EINSTEIN–HELFAND THERMAL CONDUCTIVITY: A DIAMOND MODEL AT 1000 K

PROBLEM

A periodic cubic cell models diamond at T = 1000 K. Its heat-current correlations are represented by one long-lived acoustic decay.

Conventions
• J(t): x component of the total heat current, i.e. the heat flux density integrated over the cell; unit W·m.
• ⟨…⟩: classical equilibrium average, with ⟨J⟩ = 0.
• C(s) = ⟨J(0) J(s)⟩; unit W²·m².
• G(t) = ∫₀ᵗ J(t′) dt′; unit J·m.

Data
• Assumed cell edge: L = 5 nm.
• Assumed correlation: C(s) = C₀ exp(−s/τ) for s ≥ 0, with C₀ = 6 × 10⁻²⁹ W²·m² and τ = 10 ps.
• Observation times: t₁ = 50 ps and t₂ = 100 ps.

Tasks
(a) Express κ through ⟨G(t)²⟩.
(b) Find κ of the model, and the estimate that ⟨G²⟩ gives at t₂.
(c) Find the time at which this estimate is 1 % too low.
(d) Find the estimate from the slope of ⟨G²⟩ between t₁ and t₂.

SOLUTION

(a) From Green–Kubo to Einstein–Helfand

Premise: linear response in a cubic crystal, with an integrable correlation function. The Green–Kubo formula is then

  κ = [1/(V kB T²)] ∫₀^∞ C(s) ds.

Square G and average:

  ⟨G(t)²⟩ = ∫₀ᵗ dt′ ∫₀ᵗ dt″ ⟨J(t′) J(t″)⟩.

In equilibrium the average depends on t′ − t″ alone, and classically C(−s) = C(s). Collect pairs of times with separation s = |t′ − t″|. For each sign of t′ − t″, the earlier time runs over an interval of length t − s. Hence

  ⟨G(t)²⟩ = 2 ∫₀ᵗ (t − s) C(s) ds.

Divide by 2 t V kB T² and call the result κ_E(t):

  κ_E(t) = ⟨G(t)²⟩/(2 t V kB T²) = [1/(V kB T²)] ∫₀ᵗ (1 − s/t) C(s) ds.

The weight 1 − s/t lies between 0 and 1 and tends to 1 at fixed s. With |C| integrable, dominated convergence gives

  κ = lim(t→∞) ⟨G(t)²⟩/(2 t V kB T²).

This is the Einstein–Helfand form.

(b) Exponential correlation

Green–Kubo gives

  κ = C₀ τ/(V kB T²).

For finite t, write E = exp(−t/τ). The two integrals needed are

  ∫₀ᵗ exp(−s/τ) ds = τ(1 − E),
  ∫₀ᵗ s exp(−s/τ) ds = τ²(1 − E) − t τ E.

Subtract 1/t times the second from the first:

  ∫₀ᵗ (1 − s/t) exp(−s/τ) ds = τ − (τ²/t)(1 − E).

Therefore

  κ_E(t)/κ − 1 = −(τ/t)(1 − E).

For t ≫ τ the relative bias tends to −τ/t. It is negative because the weight 1 − s/t suppresses positive correlations.

Numbers:

  V = L³ = 1.25 × 10⁻²⁵ m³
  V kB T² = 1.726 × 10⁻⁴² m³·J·K
  C₀ τ = 6.00 × 10⁻⁴⁰ W²·m²·s

Since W·s = J, the quotient has the unit W·J·m²/(m³·J·K) = W/(m·K):

  κ = 347.7 W/(m·K).

At t₂ the mean square is

  ⟨G(t₂)²⟩ = 2 C₀ τ [t₂ − τ(1 − exp(−t₂/τ))] = 1.080 × 10⁻⁴⁹ J²·m².

Division by 2 t₂ V kB T² gives

  κ_E(t₂) = 312.9 W/(m·K),

with relative bias −10.0 %.

(c) Time for a prescribed bias

Let b be the allowed fractional deficit. The condition is

  (τ/t)(1 − exp(−t/τ)) = b.

Dropping the exponential gives

  t_b = τ/b = 1.00 ns.

At this time exp(−t_b/τ) = 3.72 × 10⁻⁴⁴, so restoring the exponential leaves the printed result unchanged.

(d) Slope between two times

From (b),

  ⟨G(t)²⟩ = 2 C₀ τ [t − τ + τ exp(−t/τ)].

The constant −τ in the bracket causes the τ/t bias. A difference of two times cancels it:

  κ_S = [⟨G(t₂)²⟩ − ⟨G(t₁)²⟩]/[2 (t₂ − t₁) V kB T²]

  κ_S/κ − 1 = −[τ/(t₂ − t₁)] [exp(−t₁/τ) − exp(−t₂/τ)].

Numbers:

  ⟨G(t₁)²⟩ = 4.808 × 10⁻⁵⁰ J²·m²
  κ_S = 347.2 W/(m·K)
  relative bias = −0.134 %

The slope therefore lies closer to the model's κ than κ_E(t₂) does, with the same final observation time.

The conductivity estimate is plotted against the final observation time t, once as κ_E(t) and once from the slope of ⟨G²⟩ between t/2 and t, with T = 1000 K, L = 5 nm, C₀ = 6 × 10⁻²⁹ W²·m² and τ = 10 ps held fixed. Both estimates rise towards κ from below, but the slope settles much earlier, while κ_E(t) still lies visibly below κ at t₂.

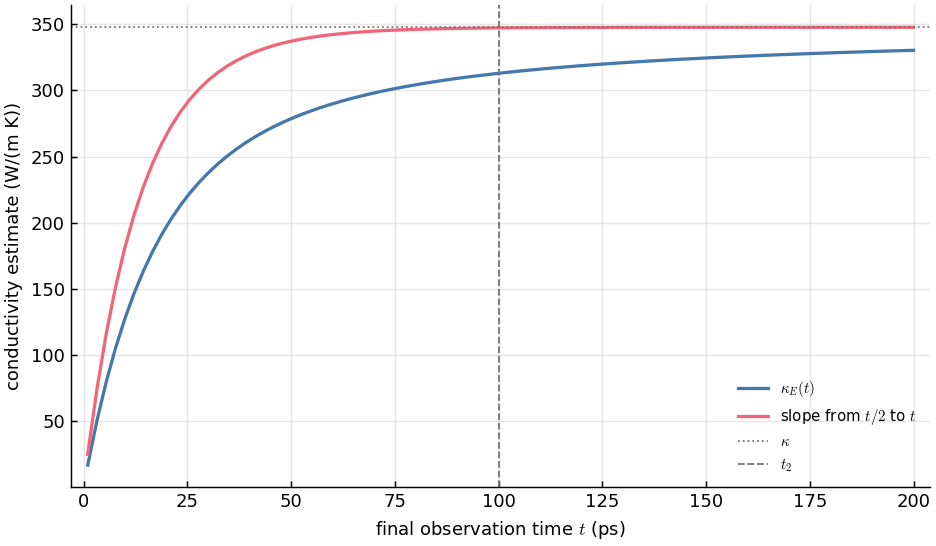

RESULTS FOR THE MODEL

  κ = 347.7 W/(m·K)
  κ_E(t₂) = 312.9 W/(m·K)
  t_b = 1.00 ns
  κ_S = 347.2 W/(m·K)